# The first two Magnus terms from the Dyson series

## 1. Premises and conventions

I consider a quantum system between the times $0$ and $t$, under three premises.

1. The state space has finite dimension, so all operators are matrices.
2. The Hamiltonian $H$ is Hermitian at each time. It is bounded and piecewise continuous, with finitely many jumps, which allows for pulses that are switched on and off suddenly.
3. The propagator $U$ is continuous in time and obeys $i\hbar\,dU/dt=H(t)\,U$ between the jumps, with $U(0)=1$.

Operators act to the right, so the rightmost factor of a product acts first. The commutator is $[B,C]=BC-CB$ and the anticommutator is $\{B,C\}=BC+CB$. By $\|B\|$ I mean the operator norm, the largest length of $B\psi$ over unit vectors $\psi$. It obeys the triangle inequality and $\|BC\|\le\|B\|\,\|C\|$, and it is unchanged when $B$ is multiplied by a unitary matrix.

I introduce two abbreviations,

$$
A(t)=-\frac{i}{\hbar}H(t),\qquad K=\int_0^t\|A(t_1)\|\,dt_1 . \tag{1}
$$

Premise 2 makes $A$ anti-Hermitian, $A^\dagger=-A$, and makes the dimensionless number $K$ finite. I take $K>0$, since $K=0$ gives $U=1$.

My aim is to write $U=\exp(\Omega_1+\Omega_2+\dots)$, where $\Omega_n$ contains $n$ factors of $H$. To count these factors I replace $H$ by $\lambda H$ and study

$$
\frac{dU_\lambda}{dt}=\lambda A(t)\,U_\lambda,\qquad U_\lambda(0)=1 . \tag{2}
$$

The physical propagator is the one at $\lambda=1$. For real $\lambda$, equation (2) and its adjoint give

$$
\frac{d}{dt}\left(U_\lambda^\dagger U_\lambda\right)=\lambda\,U_\lambda^\dagger\left(A^\dagger+A\right)U_\lambda=0 .
$$

The product $U_\lambda^\dagger U_\lambda$ therefore keeps its initial value $1$. In finite dimension this means that $U_\lambda$ is unitary for real $\lambda$.

## 2. The Dyson series

Integrating (2) from $0$ to $t$ gives an integral equation that includes the initial condition:

$$
U_\lambda(t)=1+\lambda\int_0^t dt_1\,A(t_1)\,U_\lambda(t_1).
$$

I insert the same equation for $U_\lambda(t_1)$ under the integral:

$$
U_\lambda(t)=1+\lambda\int_0^t dt_1\,A(t_1)+\lambda^2\int_0^t dt_1\int_0^{t_1}dt_2\,A(t_1)A(t_2)\,U_\lambda(t_2).
$$

Each further insertion adds one factor $A$ on the right, at an earlier time than those already present. Repetition produces the Dyson series

$$
U_\lambda=1+\sum_{n=1}^{\infty}\lambda^nP_n,\qquad
P_n=\int_0^t dt_1\int_0^{t_1}dt_2\cdots\int_0^{t_{n-1}}dt_n\,A(t_1)\cdots A(t_n). \tag{3}
$$

To justify the infinite sum I bound its terms. The norm of the integrand of $P_n$ is at most $\|A(t_1)\|\cdots\|A(t_n)\|$, which is a symmetric function of the $n$ times. Its integral over the whole cube $[0,t]^n$ is $K^n$. Apart from boundaries of zero volume, the cube consists of $n!$ regions, one for each ordering of the times, and by symmetry they contribute equally. The integral in (3) covers one of these regions, so

$$
\|P_n\|\le\frac{K^n}{n!}. \tag{4}
$$

By the same argument, the remainder that follows the term of order $N$ has a norm of at most $(|\lambda|K)^{N+1}/(N+1)!$ times the maximum of $\|U_\lambda\|$ on the interval. That maximum is finite because $U_\lambda$ is continuous, so the remainder tends to zero. The series (3) thus converges absolutely to $U_\lambda$ for every $\lambda$.

## 3. The exponent exists as a power series

Before I match coefficients I need to know that $U_\lambda$ has a logarithm that can be expanded in $\lambda$. I put $X=U_\lambda-1$. Summing (4) gives

$$
\|X\|\le e^{|\lambda|K}-1 ,
$$

which is less than $1$ when $|\lambda|K<\ln 2$. In this range I define

$$
\Omega(\lambda)=\sum_{m=1}^{\infty}\frac{(-1)^{m+1}}{m}\,X^m . \tag{5}
$$

The series converges absolutely. Powers of the single matrix $X$ commute with one another, so the power-series identity $\exp[\ln(1+x)]=1+x$ carries over from numbers, and $e^{\Omega(\lambda)}=U_\lambda$.

Next I insert $X=\sum_n\lambda^nP_n$ into (5). The result is a sum of products of the $P_n$. To bound the sum of their norms, I replace each $P_n$ by its bound (4), $\lambda$ by $|\lambda|$ and each sign by a plus. With $u=|\lambda|K$ this gives

$$
g(u)=\sum_{m=1}^{\infty}\frac{(e^u-1)^m}{m}=-\ln\left(2-e^u\right)=\sum_{n=1}^{\infty}g_nu^n . \tag{6}
$$

The coefficients $g_n$ are positive, because they are built from the positive coefficients of $e^u-1$. The function $g$ is finite for $u<\ln2$, so the multiple sum converges absolutely and I may regroup it by powers of $\lambda$:

$$
\Omega(\lambda)=\sum_{n=1}^{\infty}\lambda^n\,\Omega_n,\qquad \|\Omega_n\|\le g_nK^n . \tag{7}
$$

Each $\Omega_n$ is a finite sum of products of $P_1,\dots,P_n$ with $n$ factors of $H$ in all. It is therefore defined whatever the size of $K$. The condition $K<\ln2$ is sufficient for the series (7) to converge at $\lambda=1$.

## 4. Matching the orders

I expand the exponential of (7), keeping the order of the matrix factors:

$$
e^{\Omega(\lambda)}=1+\left(\lambda\Omega_1+\lambda^2\Omega_2\right)+\tfrac12\left(\lambda\Omega_1+\lambda^2\Omega_2\right)^2+O(\lambda^3)
=1+\lambda\Omega_1+\lambda^2\left(\Omega_2+\tfrac12\Omega_1^2\right)+O(\lambda^3).
$$

This series and the Dyson series (3) represent the same function near $\lambda=0$, so their coefficients agree:

$$
\Omega_1=P_1,\qquad \Omega_2=P_2-\tfrac12P_1^2 . \tag{8}
$$

At order $n$ the coefficient of the exponential is $\Omega_n$ plus products of lower terms. The matching therefore fixes the $\Omega_n$ one after another, and no other power series with $\Omega(0)=0$ has the exponential $U_\lambda$.

**First order.** With (1) and (3), the first relation in (8) reads

$$
\boxed{\;\Omega_1=-\frac{i}{\hbar}\int_0^t dt_1\,H(t_1)\;} \tag{9}
$$

**Second order.** The term $P_2$ is an integral over the triangle $t_2<t_1$, whereas $P_1^2$ is an integral over the whole square. To subtract them I cut the square along its diagonal:

$$
P_1^2=\int_0^t dt_1\int_0^{t_1}dt_2\,A(t_1)A(t_2)+\int_0^t dt_2\int_0^{t_2}dt_1\,A(t_1)A(t_2).
$$

In the second piece, where $t_1<t_2$, I have taken the $t_1$ integral first. Fubini's theorem allows this because the integrand is bounded and piecewise continuous. In that piece I now exchange the names $t_1$ and $t_2$. Its domain becomes the triangle of the first piece, and its integrand becomes $A(t_2)A(t_1)$, with the earlier time on the left. Hence

$$
P_1^2=\int_0^t dt_1\int_0^{t_1}dt_2\,\big[A(t_1)A(t_2)+A(t_2)A(t_1)\big].
$$

Both terms of $\Omega_2$ are now integrals over the same triangle, and their combined integrand is

$$
A(t_1)A(t_2)-\tfrac12\big[A(t_1)A(t_2)+A(t_2)A(t_1)\big]=\tfrac12\,[A(t_1),A(t_2)] .
$$

The two factors $A$ supply $(-i/\hbar)^2=-1/\hbar^2$, and I obtain

$$
\boxed{\;\Omega_2=-\frac{1}{2\hbar^2}\int_0^t dt_1\int_0^{t_1}dt_2\,[H(t_1),H(t_2)]\;} \tag{10}
$$

The sign belongs to the convention that the later time $t_1$ stands first in the commutator. If the Hamiltonians at all pairs of times commute, $\Omega_2$ vanishes.

## 5. Every truncation of the exponent gives a unitary propagator

For the first two terms I can check anti-Hermiticity directly. The term $\Omega_1$ is $-i$ times a Hermitian matrix. For Hermitian $B$ and $C$ I have $[B,C]^\dagger=CB-BC=-[B,C]$, so $\Omega_2$ is a real multiple of an integral of anti-Hermitian matrices.

For general $n$ I use the unitarity found in Section 1. Let $\lambda$ be real with $|\lambda|K<\ln2$. By the spectral theorem, $U_\lambda$ has an orthonormal basis of eigenvectors with eigenvalues $e^{i\varphi_j}$, where I choose $-\pi<\varphi_j\le\pi$. Since $\|X\|<1$, each eigenvalue obeys $|e^{i\varphi_j}-1|<1$. On the corresponding eigenvector the series (5) then sums to the principal logarithm $i\varphi_j$.

So $\Omega(\lambda)$ is diagonal in an orthonormal basis and has imaginary eigenvalues, which makes it anti-Hermitian. With (7) this says

$$
\sum_{n=1}^{\infty}\lambda^n\left(\Omega_n+\Omega_n^\dagger\right)=0
$$

on a real interval around $\lambda=0$. A power series that vanishes on an interval has vanishing coefficients, and therefore

$$
\Omega_n^\dagger=-\Omega_n\qquad\text{for every }n. \tag{11}
$$

Such an interval exists for any finite $K$, so (11) does not require convergence at $\lambda=1$.

I define the Magnus propagator of order $N$ as $U_N=e^{M_N}$, with $M_N=\Omega_1+\dots+\Omega_N$. From here on a numerical subscript on $U$ denotes this order. By (11), $M_N^\dagger=-M_N$. A matrix commutes with its own negative, so

$$
U_N^\dagger U_N=e^{-M_N}e^{M_N}=1 . \tag{12}
$$

Every truncation of the exponent thus gives a unitary propagator.

I can make the same test on the truncated Dyson series. By (8) its first two truncations are

$$
D_1=1+\Omega_1,\qquad D_2=1+\Omega_1+\Omega_2+\tfrac12\Omega_1^2 .
$$

Taking the adjoint reverses the signs of $\Omega_1$ and $\Omega_2$ and leaves $\Omega_1^2$ unchanged. Multiplying out, I find

$$
D_1^\dagger D_1=1-\Omega_1^2,\qquad
D_2^\dagger D_2=1-\{\Omega_1,\Omega_2\}+\tfrac14\Omega_1^4+\tfrac12[\Omega_1^2,\Omega_2]-\Omega_2^2 . \tag{13}
$$

These truncations preserve the length of all state vectors if and only if the terms after the $1$ add up to zero.

## 6. Error bound and effective Hamiltonian

To bound the error of $U_2$ I take $K<\ln2$ and $\lambda=1$, and write $\Omega=\Omega(1)$. Inserting $e^u-1=u+u^2/2+u^3/6+\dots$ into (6) gives

$$
g_1=1,\qquad g_2=\tfrac12+\tfrac12=1,\qquad g_3=\tfrac16+\tfrac12+\tfrac13=1 .
$$

By (7), the terms with $n\ge3$ together have a norm of at most $g(K)-K-K^2$.

To carry this bound from the exponent to the propagator, I differentiate $e^{rB}e^{(1-r)C}$ with respect to $r$ and integrate from $0$ to $1$:

$$
e^B-e^C=\int_0^1dr\;e^{rB}\,(B-C)\,e^{(1-r)C}. \tag{14}
$$

For anti-Hermitian $B$ and $C$ both exponentials under the integral are unitary, so $\|e^B-e^C\|\le\|B-C\|$. With $B=\Omega$ and $C=\Omega_1+\Omega_2$ I get

$$
\|U-U_2\|\le\varepsilon(K)=-\ln\left(2-e^K\right)-K-K^2=K^3+O(K^4). \tag{15}
$$

The results (9) to (13) rest on the three premises of Section 1. The bound (15) uses $K<\ln2$ in addition.

For a fixed final time $t>0$ I define an effective Hamiltonian by $H_{\rm eff}=i\hbar(\Omega_1+\Omega_2)/t$, so that $U_2=e^{-iH_{\rm eff}t/\hbar}$. Equations (9) and (10) give

$$
H_{\rm eff}=\frac1t\int_0^t dt_1\,H(t_1)-\frac{i}{2\hbar t}\int_0^t dt_1\int_0^{t_1}dt_2\,[H(t_1),H(t_2)] . \tag{16}
$$

It is Hermitian by (11). Its first term is the time average of $H$, and its second term depends on the order in which the Hamiltonians act.

## 7. A proton spin under two rf pulses

### The model

My model is a single proton spin, standing for a hydrogen nucleus bound in a gate oxide. I assume that it couples to the applied magnetic field and to nothing else, with a gyromagnetic ratio $\gamma>0$. In terms of the Pauli matrices, the laboratory Hamiltonian is $H_{\rm lab}=-\tfrac12\gamma\hbar\,\mathbf B\cdot\boldsymbol\sigma$. I will use the product rule

$$
(\mathbf a\cdot\boldsymbol\sigma)(\mathbf b\cdot\boldsymbol\sigma)=\mathbf a\cdot\mathbf b+i\,(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma . \tag{17}
$$

The field consists of a static part along $z$ and a resonant, circularly polarised radio-frequency (rf) part with phase $\phi$:

$$
\mathbf B=\big(B_1\cos(\phi-\omega_0t),\;B_1\sin(\phi-\omega_0t),\;B_0\big),\qquad \omega_0=\gamma B_0 .
$$

I pass to the rotating frame by writing $\psi_{\rm lab}=R\psi$ with $R=e^{i\omega_0t\sigma_z/2}$. The state $\psi$ then evolves under $H=R^\dagger H_{\rm lab}R-i\hbar R^\dagger\,dR/dt$. The last term equals $+\hbar\omega_0\sigma_z/2$ and cancels the static field. Conjugation with $R$ advances the azimuth of the transverse field by $\omega_0t$, which removes its time dependence. With $\omega_1=\gamma B_1>0$ this leaves

$$
H=-\frac{\hbar\omega_1}{2}\left(\sigma_x\cos\phi+\sigma_y\sin\phi\right).
$$

I apply a pulse along $x$ ($\phi=0$) from time $0$ to $\tau$, and then a pulse along $y$ ($\phi=\pi/2$) from $\tau$ to $2\tau$. Their Hamiltonians are $H_x=-\hbar\omega_1\sigma_x/2$ and $H_y=-\hbar\omega_1\sigma_y/2$. Each pulse has the flip angle $\theta=\omega_1\tau$. Since $\|A\|=\omega_1/2$ throughout the time $2\tau$, I have $K=\theta$.

### The two Magnus terms

Equation (9) gives

$$
\Omega_1=-\frac{i\tau}{\hbar}\left(H_x+H_y\right)=\frac{i\theta}{2}\left(\sigma_x+\sigma_y\right). \tag{18}
$$

In (10) the commutator vanishes when both times lie within the same pulse. What remains of the triangle is the square with $t_1$ in the second pulse and $t_2$ in the first, of area $\tau^2$. With $[\sigma_y,\sigma_x]=-2i\sigma_z$,

$$
\Omega_2=-\frac{\tau^2}{2\hbar^2}\,[H_y,H_x]=-\frac{\theta^2}{8}\,(-2i\sigma_z)=\frac{i\theta^2}{4}\,\sigma_z . \tag{19}
$$

Reversing the order of the pulses leaves $\Omega_1$ unchanged and reverses the sign of $\Omega_2$. The effective Hamiltonian (16) for $t=2\tau$ is

$$
H_{\rm eff}=-\frac{\hbar\omega_1}{4}\left(\sigma_x+\sigma_y+\frac{\theta}{2}\,\sigma_z\right). \tag{20}
$$

It has a $z$ component, although neither $H_x$ nor $H_y$ has one. Written as $-\hbar\omega_z\sigma_z/2$, this component has the angular frequency $\omega_z=\omega_1\theta/4$.

By (17), $\Omega_1^2=-\theta^2/2$, $\Omega_2^2=-\theta^4/16$ and $\{\Omega_1,\Omega_2\}=0$. Equation (13) then becomes

$$
D_1^\dagger D_1=1+\frac{\theta^2}{2},\qquad D_2^\dagger D_2=1+\frac{\theta^4}{8}. \tag{21}
$$

Both Dyson truncations therefore give a total probability above one.

### Check against the closed form

For a unit vector $\mathbf n$, (17) gives $(\mathbf n\cdot\boldsymbol\sigma)^2=1$. Summing the even and odd powers of the exponential separately yields

$$
e^{i\Phi\,\mathbf n\cdot\boldsymbol\sigma/2}=\cos\frac\Phi2+i\,\mathbf n\cdot\boldsymbol\sigma\,\sin\frac\Phi2 . \tag{22}
$$

The Hamiltonian is constant during each pulse, so $U$ is a product of two such exponentials. With $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$,

$$
U=(c+is\sigma_y)(c+is\sigma_x)=c^2+isc\,(\sigma_x+\sigma_y)+is^2\sigma_z . \tag{23}
$$

For $0<\theta<\ln2$ I compare (23) with (22) and read off the exponent $\Omega=\tfrac i2\,\mathbf v\cdot\boldsymbol\sigma$, where

$$
\mathbf v=\frac{2\arcsin w}{w}\,\big(sc,\;sc,\;s^2\big),\qquad w=\sin\frac\Phi2=s\sqrt{1+c^2}. \tag{24}
$$

For small $\theta$ I have $w^2=\theta^2/2+O(\theta^4)$, and so $(\arcsin w)/w=1+\theta^2/12+O(\theta^4)$. Together with $2sc=\sin\theta$ and $2s^2=1-\cos\theta$, this gives

$$
v_x=v_y=\theta-\frac{\theta^3}{12}+O(\theta^5),\qquad v_z=\frac{\theta^2}{2}+O(\theta^4).
$$

The terms in $\theta$ and $\theta^2$ reproduce (18) and (19) in size and sign. The cubic term identifies $\Omega_3=-i\theta^3(\sigma_x+\sigma_y)/24$.

By (17), a matrix $a_0+i\,\mathbf a\cdot\boldsymbol\sigma$ with real coefficients has the norm $(a_0^2+|\mathbf a|^2)^{1/2}$. The exponentials under the integral in (14) are $1+O(\theta)$ here, so the leading errors of $U_1$ and $U_2$ are $\|\Omega_2\|$ and $\|\Omega_3\|$, respectively:

$$
\|U-U_1\|=\frac{\theta^2}{4}+O(\theta^3),\qquad \|U-U_2\|=\frac{\sqrt2\,\theta^3}{24}+O(\theta^4). \tag{25}
$$

### An observable that shows the second term

I describe the spin by its polarisation $\mathbf m=\langle\boldsymbol\sigma\rangle$ in the rotating frame, with density matrix $(1+\mathbf m\cdot\boldsymbol\sigma)/2$. Conjugating this matrix with (22) and using (17) turns $\mathbf m$ into

$$
\mathbf m'=\mathbf m\cos\Phi-(\mathbf n\times\mathbf m)\sin\Phi+\mathbf n\,(\mathbf n\cdot\mathbf m)(1-\cos\Phi).
$$

I start with $\mathbf m=(1,0,0)$. The first pulse leaves this vector unchanged, and the second turns it into $(\cos\theta,0,\sin\theta)$. The full propagator thus gives $m_y'=0$.

For a single rotation of the same initial vector, the formula gives $m_y'=n_xn_y(1-\cos\Phi)-n_z\sin\Phi$. The propagator $U_1$ has $\Phi\mathbf n=(\theta,\theta,0)$, so

$$
m_y^{(1)}=\tfrac12\left[1-\cos\left(\sqrt2\,\theta\right)\right]=\frac{\theta^2}{2}+O(\theta^4). \tag{26}
$$

The propagator $U_2$ has $\Phi\mathbf n=(\theta,\theta,\theta^2/2)$, of length $\Phi_2=\theta\sqrt{2+\theta^2/4}$, so

$$
m_y^{(2)}=\theta^2\,\frac{1-\cos\Phi_2}{\Phi_2^2}-\frac{\theta^2}{2}\,\frac{\sin\Phi_2}{\Phi_2}. \tag{27}
$$

Through fourth order the two terms are $\tfrac12\theta^2(1-\theta^2/6)$ and $-\tfrac12\theta^2(1-\theta^2/3)$, which leaves $m_y^{(2)}=\theta^4/12+O(\theta^6)$. The $z$ rotation supplied by $\Omega_2$ cancels the error of order $\theta^2$ in (26).

## 8. Numerical illustration

For the model spin I assume a nutation frequency $\omega_1/2\pi$ of 10 kHz and a pulse length $\tau$ of 5 μs. The numbers below belong to this model. The flip angle $\theta$ is 0.314 rad, and $K=\theta$ lies below $\ln2$, which is 0.693. The Magnus series therefore converges and the bound (15) applies.

In (18) the coefficient of $i(\sigma_x+\sigma_y)$ is 0.157, and in (19) the coefficient of $i\sigma_z$ is 0.0247. The effective field of (20) corresponds to a frequency of 5 kHz along each of $x$ and $y$, and to $\omega_z/2\pi$ of 0.785 kHz along $z$.

The table compares four approximate propagators $V$ with the closed form (23). Its last column is the excess of the total probability over one, from (12) and (21).

| Approximation $V$ | Error $\lVert U-V\rVert$ | Excess probability |
|---|---|---|
| Dyson, first order, $D_1$ | 0.0348 | 0.0493 |
| Dyson, second order, $D_2$ | 0.00365 | 0.00122 |
| Magnus, first order, $U_1$ | 0.0245 | 0 |
| Magnus, second order, $U_2$ | 0.00184 | 0 |

The leading terms in (25) give 0.0247 and 0.00183 for the two Magnus errors. The error of $U_2$ lies below the bound $\varepsilon(K)$, which is 0.0478.

For the spin that starts along $x$, the full propagator gives a final $y$ polarisation of zero. Equation (26) gives 0.0485 with $\Omega_1$ alone, and (27) gives 8.11 × 10⁻⁴ with $\Omega_1+\Omega_2$. Including the commutator term thus reduces both the propagator error and the polarisation error by more than a factor of ten, while the total probability stays equal to one.

The error $\|U-V\|$ of each of the four approximations depends only on the flip angle, and I plot it on logarithmic axes for $\theta<\ln2$, with the tabulated case $\theta=0.314$ rad marked. The first-order errors grow as $\theta^2$ and the second-order errors as $\theta^3$, and at each order the Magnus propagator is closer to $U$ than the Dyson truncation. The bound (15), with $K=\theta$, lies well above the error of $U_2$ throughout and rises steeply as $\theta$ approaches $\ln2$, while the error itself stays small.

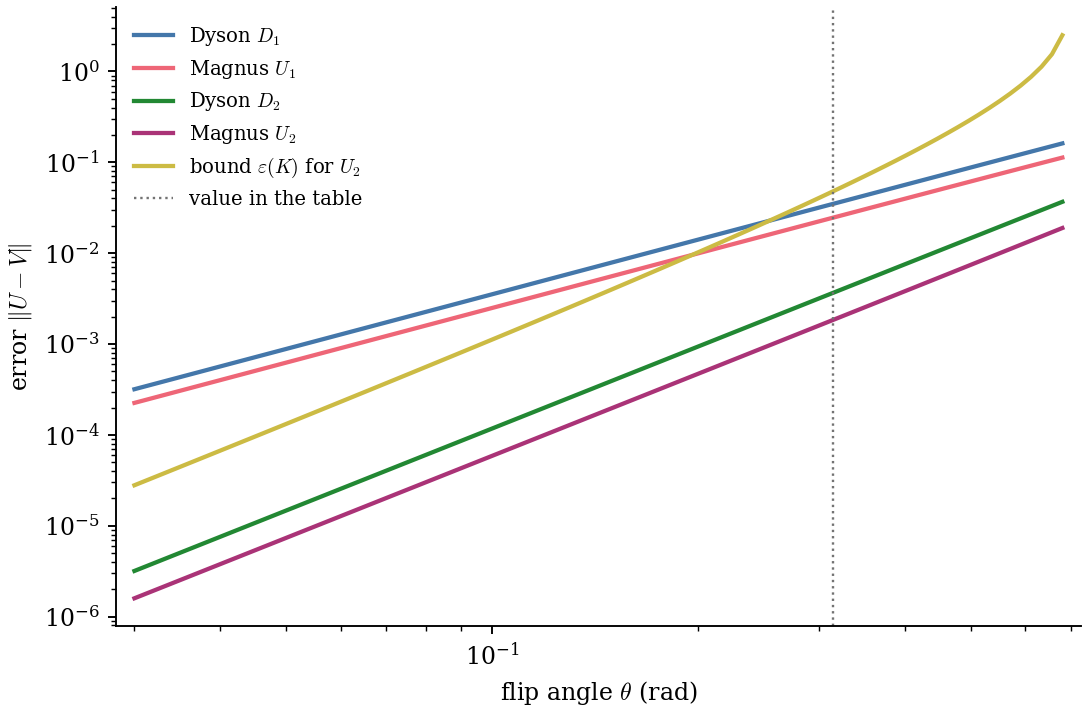

